# Does an ion forget its momentum at a desolvation barrier?

**Student:** I am stuck on the word "overdamped". An iodide ion in water sheds part of its hydration shell and adsorbs on a platinum contact film. The rate comes out as a diffusion coefficient times a barrier factor, and the ion's mass has vanished. Why may I drop it?

**Lecturer:** Let us find the line where it vanishes. Let $x$ run from the outer plane, $x=0$, to the adsorption site, $x=L$. The potential of mean force $G(x)$ is zero at $x=0$ and has its maximum $G^*$ at $x^*$. Ions have concentration $c_0$ at $x=0$ and are captured at $x=L$, so $c(L)=0$. What is the overdamped flux?

**Student:** Drift plus diffusion:

$$J=-D\left(\frac{dc}{dx}+\frac{c}{k_BT}\frac{dG}{dx}\right).$$

In the steady state $J$ is constant. I multiply by $e^{G/k_BT}$, the bracket becomes the derivative of $c\,e^{G/k_BT}$, and I integrate from 0 to $L$. With $k=J/c_0$,

$$k_S=\frac{D}{\int_0^L e^{G(x)/k_BT}\,dx}.$$

**Lecturer:** Its unit is that of a velocity, because it turns a concentration into a flux. Now take a parabolic top, $G=G^*-|G_2|(x-x^*)^2/2$, where $G_2$ is the second derivative at the top, and extend the integral to infinity on both sides.

**Student:** The Gaussian integral gives $e^{G^*/k_BT}\sqrt{2\pi k_BT/|G_2|}$, so

$$k_S=D\sqrt{\frac{|G_2|}{2\pi k_BT}}\;e^{-G^*/k_BT}.$$

There is no mass anywhere. But I don't see what was assumed. The state is steady, so nothing accelerates, and inertia drops out by itself.

## Where the assumption enters

**Lecturer:** A steady state means that the distribution at each place does not change in time. An ion passing through can still gain or lose speed. To see this, keep the velocity $v$ as a variable. Let $p(x,v)$ be the density of ions in position and velocity, $m$ the ion's mass, $\gamma$ a uniform friction rate without memory, and $\theta=k_BT/m$. The steady Fokker–Planck equation is

$$v\frac{\partial p}{\partial x}-\frac{G'}{m}\frac{\partial p}{\partial v}=\gamma\frac{\partial}{\partial v}\left(vp+\theta\frac{\partial p}{\partial v}\right).$$

Define the moments $M_n=\int v^n p\,dv$, so that $M_0=c$ and $M_1=J$. Multiply by $v$ and integrate over $v$.

**Student:** Integrating by parts, I get

$$\frac{dM_2}{dx}+\frac{G'}{m}c=-\gamma J.$$

If I put $M_2=\theta c$ and divide by $\gamma$, this is the drift-diffusion law with $D=\theta/\gamma=k_BT/(m\gamma)$.

**Lecturer:** That substitution is the overdamped assumption. It says that the mean square velocity is thermal at every point, even where the stream runs up or down a slope. The steady state removed a time derivative, but it did not give you $M_2=\theta c$.

**Student:** Then I need an equation for $M_2$, which will bring in $M_3$, and so on for ever. That does not look like progress.

## The first correction

**Lecturer:** The chain closes order by order when $\gamma$ is large at fixed $G$, $\theta$ and $c$. Multiply the equation by $v^2$ and by $v^3$:

$$\frac{dM_3}{dx}+\frac{2G'}{m}J=-2\gamma(M_2-\theta c),$$

$$\frac{dM_4}{dx}+\frac{3G'}{m}M_2=-3\gamma(M_3-2\theta J).$$

At lowest order the friction term must vanish by itself, which makes $p$ equal to $c(x)$ times the Maxwell distribution. Then $M_2=\theta c$ and $M_4=3\theta^2c$.

**Student:** Wait. You are using $M_2=\theta c$ again, which is what we wanted to correct.

**Lecturer:** I use it in the equation for $M_3$, where the error comes in later. The first change to the Maxwell form is driven by $v$ times a Maxwell distribution, which is odd in $v$. It alters $J$ and $M_3$, while the even moments $M_2$ and $M_4$, at given $c$, change first at order $\gamma^{-2}$. What does the third-moment equation give?

**Student:** Its left side is $3\theta(\theta c'+G'c/m)$, and at leading order that is $-3\theta\gamma J$. So $M_3-2\theta J=\theta J$, and $M_3=3\theta J$. Since $J$ is constant, $dM_3/dx$ drops out of the second-moment equation at this order. I am left with

$$M_2=\theta c-\frac{G'J}{m\gamma}.$$

**Lecturer:** Read the sign. For a flux towards the metal, $J>0$.

**Student:** Uphill, $G'>0$, and the mean square velocity lies below its thermal value. Downhill it lies above. So the ions are slowed on the way up and sped up on the way down, and friction has not quite erased it.

**Lecturer:** Put this into the first-moment equation.

**Student:** The extra term is differentiated once, which produces the curvature:

$$J\left(1-\frac{G''}{m\gamma^2}\right)=-D\left(\frac{dc}{dx}+\frac{c}{k_BT}\frac{dG}{dx}\right).$$

The same integrating factor works, with the same end conditions:

$$\frac1k=\frac1D\int_0^L\left(1-\frac{G''}{m\gamma^2}\right)e^{G/k_BT}\,dx.$$

At a parabolic top $G''=-|G_2|$, so the bracket is larger than one and comes out of the integral.

**Lecturer:** Hence, to first order,

$$k=k_S(1-\varepsilon),\qquad \varepsilon=\frac{|G_2|}{m\gamma^2}=\frac{m|G_2|D^2}{(k_BT)^2}.$$

The last form follows from $\gamma=k_BT/(mD)$.

**Student:** The sign bothers me. Inertia should carry an ion over the top. Why does it lower the rate?

**Lecturer:** The comparison is made at fixed $D$ and fixed $G$. Across the top, $M_2-\theta c$ rises from negative to positive, so part of the driving force goes into speeding up the stream. The overdamped law spends all of it against friction, and so it finds a larger flux.

**Student:** That could be a peculiarity of the parabola. Elsewhere on the barrier $G''$ is positive, and your bracket falls below one.

**Lecturer:** Integrate the curvature term by parts. If $G'$ vanishes at both ends,

$$-\int_0^L G''e^{G/k_BT}dx=\frac{1}{k_BT}\int_0^L (G')^2e^{G/k_BT}dx>0.$$

With such ends, the first correction lowers the rate for every barrier shape.

## The size for the model ion

**Student:** Fine, but it may be tiny. A formula with $\gamma^2$ in the denominator does not frighten me.

**Lecturer:** Then let us put numbers in. The temperature is 298 K and the iodide mass 126.9 amu. The rest is a model. I assume a diffusion coefficient of 2 × 10⁻⁹ m²/s, uniform across the layer, and a barrier

$$G(x)=G^*\sin^2(\pi x/L)$$

with an assumed height of 0.3 eV and an assumed width $L$ of 0.6 nm. The platinum enters through this assumed $G(x)$, so the answer belongs to the model.

**Student:** Differentiating twice at $x=L/2$ gives $|G_2|=2\pi^2G^*/L^2$, which is 2.64 N/m. The friction rate is $\gamma=k_BT/(mD)$, or 9.76 × 10¹² s⁻¹. Then $\varepsilon$ is 0.131. That is not tiny!

**Lecturer:** To first order, the overdamped rate must come down by 13.1 %. You can also see the size as a ratio of lengths. In a time $1/\gamma$ an ion with the thermal velocity $\sqrt\theta$ would cover $\ell=\sqrt\theta/\gamma$, here 0.0143 nm. The top falls by $k_BT/2$ over a distance $\sigma=\sqrt{k_BT/|G_2|}$, here 0.0395 nm. And $\varepsilon=(\ell/\sigma)^2$.

**Student:** So the question is whether the ion forgets its velocity before the top has curved away beneath it. But iodide is heavy. A heavy particle is sluggish, so surely the overdamped picture should suit it better than a light one?

**Lecturer:** Look at what is held fixed. With $D$ given, the drag coefficient $m\gamma=k_BT/D$ is given too. A larger mass under the same drag takes longer to lose its velocity, and $\varepsilon$ grows in proportion to $m$.

**Student:** Then the water it drags along matters. Suppose four molecules of 18.015 amu each move rigidly with it.

**Lecturer:** As an assumed variant, with the same $D$ and $G(x)$, that raises $\varepsilon$ to 0.206. In what follows we return to the bare mass.

## Can the first term be trusted?

**Student:** With a correction of that size, I want to know what the next terms do. You have shown me the start of a series.

**Lecturer:** For the parabola we can sum it. Let $y=x-x^*$ and $\omega^2=|G_2|/m$. Write $p$ as the equilibrium distribution times a function $f(u)$ of the single variable $u=v-ay$. The equilibrium part is

$$p_{eq}=\frac{c_0}{\sqrt{2\pi\theta}}\,e^{-v^2/2\theta}\,e^{-G/k_BT}.$$

Inserting the product gives

$$\gamma\theta f''=\left[(\gamma-a)v+\omega^2y\right]f'.$$

**Student:** The bracket has to be a multiple of $u$, or the guess fails. That requires $\omega^2=a(a-\gamma)$.

**Lecturer:** Take the positive root and set $\lambda=a-\gamma$. Then

$$\lambda^2+\gamma\lambda=\omega^2,\qquad \lambda=\sqrt{\frac{\gamma^2}{4}+\omega^2}-\frac{\gamma}{2},$$

and $f'$ is a Gaussian proportional to $e^{-\lambda u^2/(2\gamma\theta)}$. We choose $f\to1$ far out on the solution side and $f\to0$ far down on the metal side. Now the flux at $y=0$.

**Student:** I need $\int v f(v)\,p_{eq}\,dv$. By parts, $v$ times the Maxwell factor turns into $\theta f'$ times the Maxwell factor, so I have two Gaussians to multiply. The result is $\sqrt{\theta/2\pi}\,\sqrt{\lambda/(\gamma+\lambda)}$ times $c_0e^{-G^*/k_BT}$. Because $\lambda(\gamma+\lambda)=\omega^2$, the second root is $\lambda/\omega$:

$$k=\sqrt{\frac{k_BT}{2\pi m}}\;\frac{\lambda}{\omega}\;e^{-G^*/k_BT}.$$

**Lecturer:** This is Kramers' result for a parabolic top. Divide it by $k_S$.

**Student:** The ratio is $R=\lambda\gamma/\omega^2$, and with $\varepsilon=\omega^2/\gamma^2$,

$$R=\frac{k}{k_S}=\frac{\sqrt{1+4\varepsilon}-1}{2\varepsilon}=1-\varepsilon+2\varepsilon^2-\dots$$

The first correction agrees with the one from the moments. And the next term has the opposite sign.

**Lecturer:** You can say more without the series. The equation for $\lambda$ becomes $\varepsilon R^2+R=1$, or $R=1/(1+\varepsilon R)$. Since $R<1$, it follows that $R>1/(1+\varepsilon)>1-\varepsilon$. The first correction overstates the loss for every positive $\varepsilon$.

The two curves start together at $k/k_S=1$ and separate as $\varepsilon$ grows, with the straight line of the first correction below the full result $R$. Both are drawn against $\varepsilon$ for a parabolic top, and each compares $k$ with $k_S$ at the same $D$ and $G(x)$. The vertical line marks our model ion, at $\varepsilon$ = 0.131, where the gap is already visible.

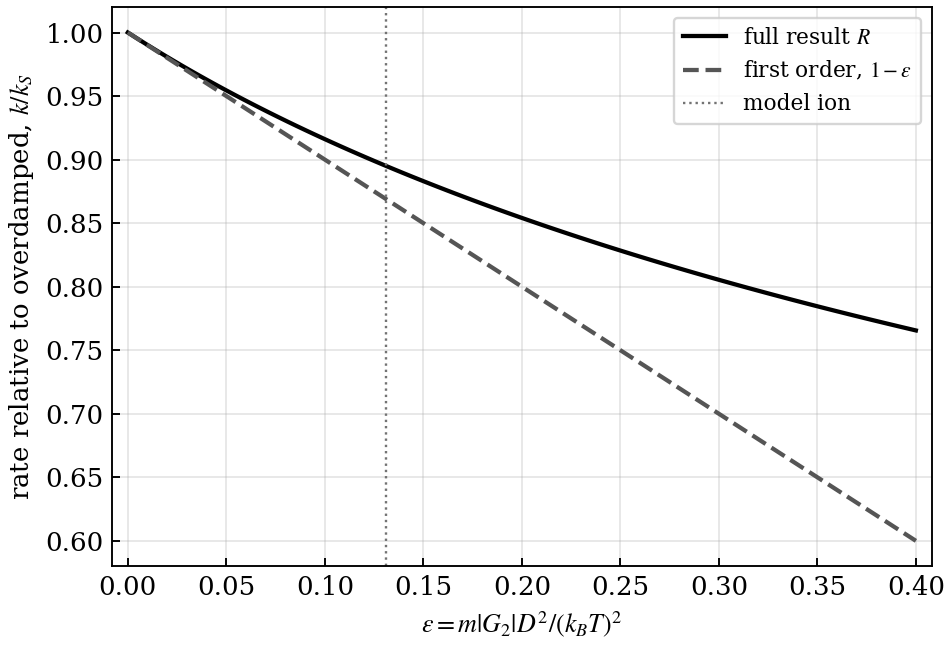

**Student:** In our case $R$ is 0.895, so the loss is 10.5 % instead of 13.1 %. The rate constant goes from 0.0170 cm/s to 0.0153 cm/s. But you assumed the width, and the width enters squared.

**Lecturer:** Then vary it, with the height and $D$ as before. The other two widths are assumed as well.

| Width $L$ (nm) | $\varepsilon$ | Loss from $R$ (%) |
|---|---|---|
| 0.4 | 0.295 | 19.3 |
| 0.6 | 0.131 | 10.5 |
| 0.8 | 0.0738 | 6.46 |

**Student:** A narrow barrier makes it worse, as the ratio of lengths says. Still, we have used a parabola for a barrier that is really a squared sine. Doesn't that spoil the comparison?

**Lecturer:** The moment formula takes the whole shape. Here $G''=|G_2|\cos(2\pi x/L)$ with $|G_2|$ the curvature at the top. Average $-G''$ with the weight $e^{G/k_BT}$, and $\varepsilon$ is replaced by

$$\bar\varepsilon=\varepsilon\,\frac{I_1(G^*/2k_BT)}{I_0(G^*/2k_BT)},$$

where $I_0$ and $I_1$ are modified Bessel functions. The value is 0.119. It is smaller than $\varepsilon$ because the weight also reaches places where the barrier curves less sharply than at its top.

## What happens to the transfer coefficient

**Student:** One last objection. In an experiment I would change the electrode potential and look at the slope of $\ln k$. If inertia alters $k$, it must alter the transfer coefficient too.

**Lecturer:** Let $E$ be the potential at $x=L$ minus that at $x=0$, and let it drop linearly between them. Iodide carries charge $-e$, so its energy changes by $-eEx/L$. Define $\alpha=(k_BT/e)\,d\ln k/dE$ at fixed $c_0$. What does a linear term do to a parabola?

**Student:** It moves the top and changes its height, but it leaves the curvature alone. The top now sits at $x_E=x^*-eE/(|G_2|L)$, and its height is

$$G_E=G^*-eE\frac{x^*}{L}+\frac{(eE)^2}{2|G_2|L^2}.$$

So

$$\alpha=-\frac{1}{e}\frac{dG_E}{dE}=\frac{x^*}{L}-\frac{eE}{|G_2|L^2}=\frac{x_E}{L}.$$

That is the fraction of the potential drop crossed at the top, with the top taken where it stands at that potential.

**Lecturer:** For our barrier $x^*/L=1/2$, and at $E$ = 0.1 V the parabola gives $\alpha$ = 0.483. Now put the factor $R$ in front of the rate.

**Student:** $R$ depends on $\varepsilon$, and $\varepsilon$ contains $m$, $|G_2|$, $D$ and $T$. None of them changes with $E$ in this model. So $\ln R$ is a constant, and its derivative is zero. Inertia lowers the whole line of $\ln k$ against $E$ and leaves its slope untouched.

**Lecturer:** So the slope cannot tell you whether the motion was overdamped. That conclusion needs a linear drop, a parabolic top, and a $D$ that does not depend on potential.

**Student:** Then here is my version. The mass disappears when I set the mean square velocity to its thermal value at every point. Restoring it costs a fraction $\varepsilon=m|G_2|D^2/(k_BT)^2$ of the rate, to first order, for steady motion with uniform, memoryless friction over a parabolic top. For our model ion that is 13.1 %, and summing the series brings it to 10.5 %.